# Estimating the z² integral from the x² and y² curves

These are three-centre Coulomb integrals over unnormalised model Gaussians, evaluated from their recurrences. A and B lie on the x axis. The ket centre C moves parallel to it, with $C_y = 0.8$ and $C_z = 0.6$ bohr. The shortened recurrence omits the terms that lower the power on C.

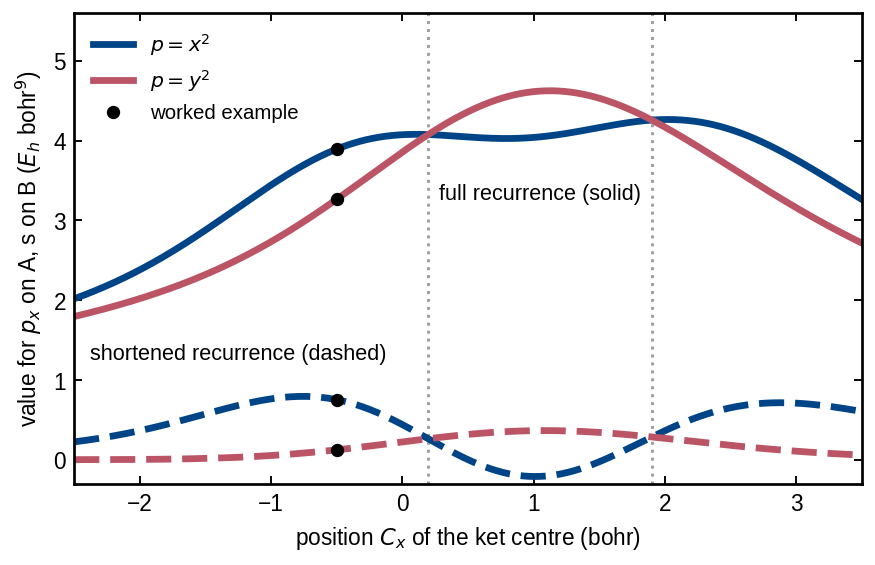

1. **The solid curves cross exactly above the dashed ones.** At both dotted lines the integral of $x^2-y^2$ vanishes. This polynomial is harmonic, so both recurrences give the same difference.

2. **The black dots show one shared offset.** The distance from dashed to solid is the same in blue and in salmon. The omitted term is proportional to $\nabla^2 p$, which is 2 for either square. It is also 2 for $z^2$, so the undrawn pair has this offset too.

3. **The salmon dashed curve fixes the dashed curve for $z^2$.** With A and B on the x axis, y and z enter the shortened values only through $C_y^2$ and $C_z^2$. The ratio is $(0.6/0.8)^2 = 9/16$.

4. **The full $z^2$ integral follows.** At any $C_x$, take the solid salmon height and subtract $7/16$ of the dashed salmon height. Try it at the salmon maximum: the subtraction is only about 0.16 $E_h$ bohr⁹.